\section*{Effective terminal resistance of a plated disk}

\subsection*{Problem}

A wafer of diameter $D=300\,\mathrm{mm}$ carries a model copper seed of uniform thickness $h=100\,\mathrm{nm}$. The resistivity of the seed is an assumed parameter, $\rho_m=25\,\Omega\,\mathrm{nm}$. A ring contacts the seed along its whole rim. Metal is plated on the front face through an interfacial area resistance $\rho=20\,\Omega\,\mathrm{cm^2}$, and the total current is $I_t=5\,\mathrm{A}$. The back face is insulated.

\begin{enumerate}
\item[(a)] Find the sheet resistance $R_s$, the decay length $\lambda$ of the current density and the ratio $\xi$ of wafer radius to decay length.
\item[(b)] Find the effective terminal resistance $R_w$ between the rim and the electrolyte.
\item[(c)] Show that $R_w$ lies between its two limiting forms, for small and for large $\xi$, and evaluate both.
\item[(d)] Find the driving voltage at the rim and the current density at the rim and at the centre.
\item[(e)] Find the share of the dissipated power that is released in the seed.
\item[(f)] The current density at the centre is to be $q=0.9$ times that at the rim. Find the seed thickness that achieves this at the given $\rho$, and the value of $\rho$ that achieves it at the given thickness.
\end{enumerate}

\subsection*{Premises and conventions}

The radius is $R=D/2$, and $r$ is the distance from the centre. The seed potential $\phi(r)$ is uniform across the film thickness and around each circle. The electrolyte outside the interfacial layer has the uniform potential $\phi_e$. The current density $i(r)$ is positive when current passes from the electrolyte into the seed, which is the direction of plating. It obeys the linear law
\begin{equation}
i(r)=\frac{\eta(r)}{\rho},\qquad \eta(r)=\phi_e-U-\phi(r),
\label{eq:law}
\end{equation}
where the constant $U$ is the value of $\phi_e-\phi$ at zero current, and $\rho$ depends neither on $r$ nor on $i$. The thickness $h$ is that at the start of plating. The effective terminal resistance is defined by
\begin{equation}
R_w=\frac{\eta(R)}{I_t}.
\label{eq:def}
\end{equation}
The functions $I_0$ and $I_1$ are the modified Bessel functions of the first kind, and the current $I_t$ is distinguished from them by its index.

\subsection*{Result}

With
\begin{equation}
R_s=\frac{\rho_m}{h},\qquad \lambda=\sqrt{\frac{\rho}{R_s}},\qquad \xi=\frac{R}{\lambda}=R\sqrt{\frac{R_s}{\rho}},
\label{eq:xi}
\end{equation}
the terminal resistance is
\begin{equation}
R_w=\frac{\rho\,\xi\,I_0(\xi)}{2\pi R^2 I_1(\xi)} .
\label{eq:Rw}
\end{equation}
Its limiting forms are
\begin{equation}
R_w\simeq\frac{\rho}{\pi R^2}+\frac{R_s}{8\pi}\quad(\xi\to0),\qquad
R_w\simeq\frac{\sqrt{R_s\rho}}{2\pi R}\quad(\xi\to\infty),
\label{eq:limits}
\end{equation}
the first one correct to order $\xi^2$ relative to its leading term, the second one to leading order. For every $\xi>0$ they enclose the resistance:
\begin{equation}
\frac{\sqrt{R_s\rho}}{2\pi R}<R_w<\frac{\rho}{\pi R^2}+\frac{R_s}{8\pi}.
\label{eq:bounds}
\end{equation}

For the model wafer the answers are as follows.

\begin{center}
\begin{tabular}{lll}
(a) & sheet resistance $R_s$ & $0.250\,\Omega$ \\
    & decay length $\lambda$ & $8.94\,\mathrm{cm}$ \\
    & ratio $\xi$ & $1.68$ \\
(b) & terminal resistance $R_w$ & $0.0372\,\Omega$ \\
(c) & lower and upper bound & $0.0237\,\Omega$ and $0.0382\,\Omega$ \\
(d) & driving voltage at the rim & $0.186\,\mathrm{V}$ \\
    & current density at the rim & $93.1\,\mathrm{A/m^2}$ \\
    & current density at the centre & $50.7\,\mathrm{A/m^2}$ \\
(e) & share of power released in the seed & $21.8$ percent \\
(f) & required thickness at given $\rho$ & $650\,\mathrm{nm}$ \\
    & required $\rho$ at given thickness & $130\,\Omega\,\mathrm{cm^2}$
\end{tabular}
\end{center}

These values rest on the assumed resistivity and belong to the model seed.

\subsection*{Proof of the resistance formula}

Let $J(r)$ be the sheet current in the seed, in amperes per metre of circumference, positive outwards. Ohm's law for the film reads $J=-\phi'/R_s$. Since $\phi_e$ and $U$ are constants, $\eta'=-\phi'$, and therefore
\begin{equation}
\eta'(r)=R_s J(r).
\label{eq:ohm}
\end{equation}
The ring between $r$ and $r+dr$ receives the current $2\pi r\,i\,dr$ from the electrolyte. In the steady state this equals the increase of $2\pi rJ$ across the ring, so that
\begin{equation}
\frac{d}{dr}\bigl(rJ\bigr)=r\,i=\frac{r\,\eta}{\rho}.
\label{eq:charge}
\end{equation}
Insertion of \eqref{eq:ohm} gives
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d\eta}{dr}\right)=\frac{\eta}{\lambda^2},
\label{eq:ode}
\end{equation}
with $\lambda^2=\rho/R_s$. The unit of $\lambda^2$ is $\Omega\,\mathrm{m^2}/\Omega=\mathrm{m^2}$, as a squared length requires.

Equation \eqref{eq:ode} is the modified Bessel equation of order zero in the variable $r/\lambda$. Its second solution behaves as $-\ln(r/\lambda)$ near the centre. It would make $2\pi rJ$ tend to a nonzero value at $r=0$, which means a point contact there. The wafer has none, so the solution with the rim value $\eta(R)$ is
\begin{equation}
\eta(r)=\eta(R)\,\frac{I_0(r/\lambda)}{I_0(\xi)}.
\label{eq:profile}
\end{equation}
With $I_0'=I_1$, equation \eqref{eq:ohm} yields the sheet current
\begin{equation}
J(r)=\frac{\eta(R)}{\lambda R_s}\,\frac{I_1(r/\lambda)}{I_0(\xi)}.
\label{eq:sheet}
\end{equation}
All current leaves through the rim, hence
\begin{equation}
I_t=2\pi R\,J(R)=\frac{2\pi R\,\eta(R)}{\lambda R_s}\,\frac{I_1(\xi)}{I_0(\xi)}.
\label{eq:total}
\end{equation}
Division of $\eta(R)$ by $I_t$ gives $R_w=\lambda R_sI_0(\xi)/[2\pi R\,I_1(\xi)]$. Because $\lambda R_s=\rho/\lambda=\rho\,\xi/R$, this is \eqref{eq:Rw}.

A second reading of the formula follows from the mean current density $i_m=I_t/(\pi R^2)$. The rim value is $i(R)=\eta(R)/\rho=R_wI_t/\rho$, so
\begin{equation}
\frac{i(R)}{i_m}=\frac{\pi R^2R_w}{\rho}=\frac{\xi I_0(\xi)}{2I_1(\xi)}.
\label{eq:excess}
\end{equation}
The factor by which the rim exceeds the mean current density is thus the factor by which $R_w$ exceeds the value $\rho/(\pi R^2)$ of a seed without resistance.

\subsection*{Proof of the limiting forms}

For small $\xi$ the power series are
\begin{equation}
I_0(\xi)=1+\frac{\xi^2}{4}+O(\xi^4),\qquad
I_1(\xi)=\frac{\xi}{2}\left[1+\frac{\xi^2}{8}+O(\xi^4)\right].
\end{equation}
Their quotient gives
\begin{equation}
\frac{\xi I_0(\xi)}{2I_1(\xi)}=1+\left(\frac14-\frac18\right)\xi^2+O(\xi^4)=1+\frac{\xi^2}{8}+O(\xi^4).
\end{equation}
Multiplication by $\rho/(\pi R^2)$ and the relation $\rho\,\xi^2/R^2=R_s$ turn the second term into $R_s/(8\pi)$.

For large $\xi$ the asymptotic expansion of the Bessel functions gives $I_0(\xi)/I_1(\xi)=1+1/(2\xi)+O(\xi^{-2})$. The quotient tends to 1, and $\rho\,\xi/(2\pi R^2)=\sqrt{R_s\rho}/(2\pi R)$ remains.

\subsection*{Proof of the bounds}

\emph{Lower bound.} From \eqref{eq:Rw} and \eqref{eq:xi},
\begin{equation}
R_w=\frac{\sqrt{R_s\rho}}{2\pi R}\,\frac{I_0(\xi)}{I_1(\xi)}.
\end{equation}
The integral representation of the Bessel functions yields
\begin{equation}
I_0(\xi)-I_1(\xi)=\frac1\pi\int_0^\pi e^{\xi\cos\theta}(1-\cos\theta)\,d\theta>0 .
\end{equation}
As $I_1(\xi)>0$ for $\xi>0$, the quotient $I_0/I_1$ exceeds 1.

\emph{Upper bound.} For any sheet current $J$ that is regular at the centre, let
\begin{equation}
P[J]=2\pi\int_0^R\left(R_sJ^2+\rho\,i^2\right)r\,dr,\qquad i=\frac1r\frac{d(rJ)}{dr},
\label{eq:power}
\end{equation}
be the power released in the seed and in the interfacial resistance. For the actual distribution $\rho\,i=\eta$, and integration by parts with \eqref{eq:ohm} gives
\begin{equation}
2\pi\int_0^R\eta\,\frac{d(rJ)}{dr}\,dr=\eta(R)I_t-2\pi\int_0^RR_sJ^2\,r\,dr .
\end{equation}
Hence $P[J]=\eta(R)I_t=R_wI_t^2$.

Now compare with uniform plating at the same total current. Its current density is $i_m$, and \eqref{eq:charge} gives its sheet current $J_u=i_mr/2$. Write $J_u=J+k$. Both distributions carry $I_t$ through the rim, so $k(R)=0$. The mixed term of $P[J+k]$ is
\begin{equation}
4\pi\int_0^R\left[R_sJk\,r+\eta\,\frac{d(rk)}{dr}\right]dr
=4\pi\int_0^R\left[R_sJk\,r-\eta'\,rk\right]dr=0 ,
\end{equation}
where the boundary terms vanish at both ends and $\eta'=R_sJ$. Therefore $P[J_u]=P[J]+P[k]$. The actual current density \eqref{eq:profile} varies with $r$, so $k$ is not zero throughout and $P[k]>0$. The power of uniform plating is
\begin{equation}
P[J_u]=\pi R^2\rho\,i_m^2+2\pi R_s\int_0^R\frac{i_m^2r^3}{4}\,dr
=I_t^2\left(\frac{\rho}{\pi R^2}+\frac{R_s}{8\pi}\right).
\end{equation}
Division of $P[J]<P[J_u]$ by $I_t^2$ proves the upper bound. It also gives the term $R_s/(8\pi)$ a meaning: it is the seed resistance that uniform plating would dissipate in.

The enclosure \eqref{eq:bounds} of $R_w$ between its two limiting forms is plotted against $\rho$, with the wafer radius $R=15\,\mathrm{cm}$ and the sheet resistance $R_s=0.250\,\Omega$ held fixed. The resistance follows the lower bound at small $\rho$, where $\xi$ is large, and passes over to the upper bound as $\rho$ grows. At the given $\rho=20\,\Omega\,\mathrm{cm^2}$, marked by the vertical line, it already lies close to the upper bound.

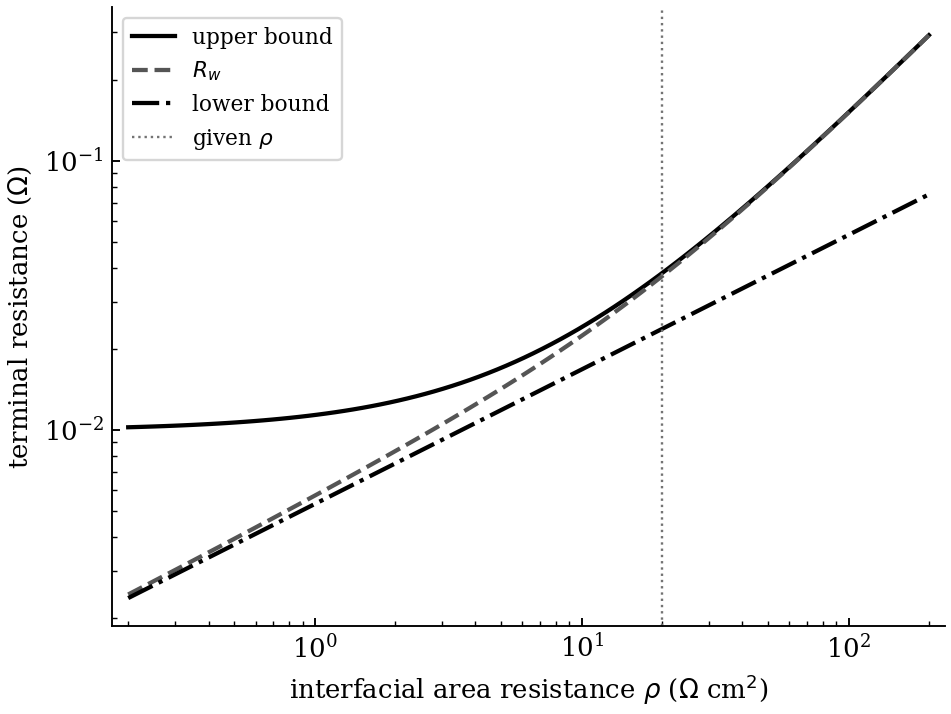

\subsection*{Proof of the power split}

From $I_0'=I_1$ and $I_1'(x)=I_0(x)-I_1(x)/x$ one verifies by differentiation that
\begin{equation}
\int_0^{\xi}x\,I_0^2(x)\,dx=\frac{\xi^2}{2}\left[I_0^2(\xi)-I_1^2(\xi)\right].
\end{equation}
The power released in the interfacial resistance is therefore
\begin{equation}
P_i=\frac{2\pi}{\rho}\int_0^R\eta^2\,r\,dr=\frac{\pi R^2\eta(R)^2}{\rho}\left[1-\frac{I_1^2(\xi)}{I_0^2(\xi)}\right].
\end{equation}
Division by the total power $\eta(R)^2/R_w$ and use of \eqref{eq:excess} give
\begin{equation}
\frac{P_i}{P}=\frac{\xi}{2}\left[\frac{I_0(\xi)}{I_1(\xi)}-\frac{I_1(\xi)}{I_0(\xi)}\right],
\label{eq:share}
\end{equation}
and the seed receives the share $1-P_i/P$.

\subsection*{Evaluation}

\textbf{(a)} The radius is $R=15\,\mathrm{cm}$. The definitions \eqref{eq:xi} give
\begin{align}
R_s&=\frac{25\,\Omega\,\mathrm{nm}}{100\,\mathrm{nm}}=0.250\,\Omega,\\
\lambda&=\sqrt{\frac{20\,\Omega\,\mathrm{cm^2}}{0.250\,\Omega}}=8.94\,\mathrm{cm},\\
\xi&=\frac{15\,\mathrm{cm}}{8.94\,\mathrm{cm}}=1.68.
\end{align}

\textbf{(b)} The Bessel functions are $I_0(\xi)=1.837$ and $I_1(\xi)=1.170$. A seed without resistance would present
\begin{equation}
\frac{\rho}{\pi R^2}=\frac{20\,\Omega\,\mathrm{cm^2}}{\pi\,(15\,\mathrm{cm})^2}=0.0283\,\Omega .
\end{equation}
The factor \eqref{eq:excess} is $\xi I_0/(2I_1)=1.316$, and the product is
\begin{equation}
R_w=1.316\times0.0283\,\Omega=0.0372\,\Omega .
\end{equation}

\textbf{(c)} The two limiting forms are
\begin{align}
\frac{\sqrt{R_s\rho}}{2\pi R}&=\frac{\sqrt{0.250\,\Omega\times20\,\Omega\,\mathrm{cm^2}}}{2\pi\times15\,\mathrm{cm}}=0.0237\,\Omega,\\
\frac{\rho}{\pi R^2}+\frac{R_s}{8\pi}&=0.0283\,\Omega+0.00995\,\Omega=0.0382\,\Omega .
\end{align}
They enclose $R_w$ as \eqref{eq:bounds} demands. The upper one exceeds $R_w$ by $2.67$ percent, and the lower one falls short of it by $36.3$ percent.

\textbf{(d)} The driving voltage at the rim is
\begin{equation}
\eta(R)=R_wI_t=0.0372\,\Omega\times5\,\mathrm{A}=0.186\,\mathrm{V}.
\end{equation}
The law \eqref{eq:law} and the profile \eqref{eq:profile} then give
\begin{align}
i(R)&=\frac{0.186\,\mathrm{V}}{20\,\Omega\,\mathrm{cm^2}}=93.1\,\mathrm{A/m^2},\\
i(0)&=\frac{i(R)}{I_0(\xi)}=\frac{93.1\,\mathrm{A/m^2}}{1.837}=50.7\,\mathrm{A/m^2}.
\end{align}
The mean is $i_m=70.7\,\mathrm{A/m^2}$. The seed potential changes between centre and rim by $\eta(R)-\eta(0)=0.0848\,\mathrm{V}$.

\textbf{(e)} The total power is $R_wI_t^2=0.931\,\mathrm{W}$. Equation \eqref{eq:share} assigns $78.2$ percent of it to the interfacial resistance and $21.8$ percent, or $0.203\,\mathrm{W}$, to the seed.

\textbf{(f)} By \eqref{eq:profile} the ratio $i(0)/i(R)$ equals $1/I_0(\xi)$. The requirement is $I_0(\xi_q)=1/q$. Since $I_0$ rises steadily from 1 without bound, there is one positive root, $\xi_q=0.658$. From $\xi_q^2=R^2\rho_m/(h_q\rho)$ the thickness at the given $\rho$ is
\begin{equation}
h_q=\frac{\rho_mR^2}{\rho\,\xi_q^2}
=\frac{25\,\Omega\,\mathrm{nm}\times(15\,\mathrm{cm})^2}{20\,\Omega\,\mathrm{cm^2}\times(0.658)^2}=650\,\mathrm{nm},
\end{equation}
with $\rho_m$ kept at its assumed value. If the thickness stays at $100\,\mathrm{nm}$ instead, the interfacial area resistance has to be
\begin{equation}
\rho_q=\frac{R_sR^2}{\xi_q^2}
=\frac{0.250\,\Omega\times(15\,\mathrm{cm})^2}{(0.658)^2}=130\,\Omega\,\mathrm{cm^2}.
\end{equation}
Both routes give the same relative current distribution, because this depends on $\xi$ alone. They differ in the terminal resistance. The thicker seed lowers it to $0.0298\,\Omega$, whereas the larger interfacial resistance raises it to $0.194\,\Omega$. At $5\,\mathrm{A}$ the rim then needs a driving voltage of $0.149\,\mathrm{V}$ in the first case and $0.969\,\mathrm{V}$ in the second.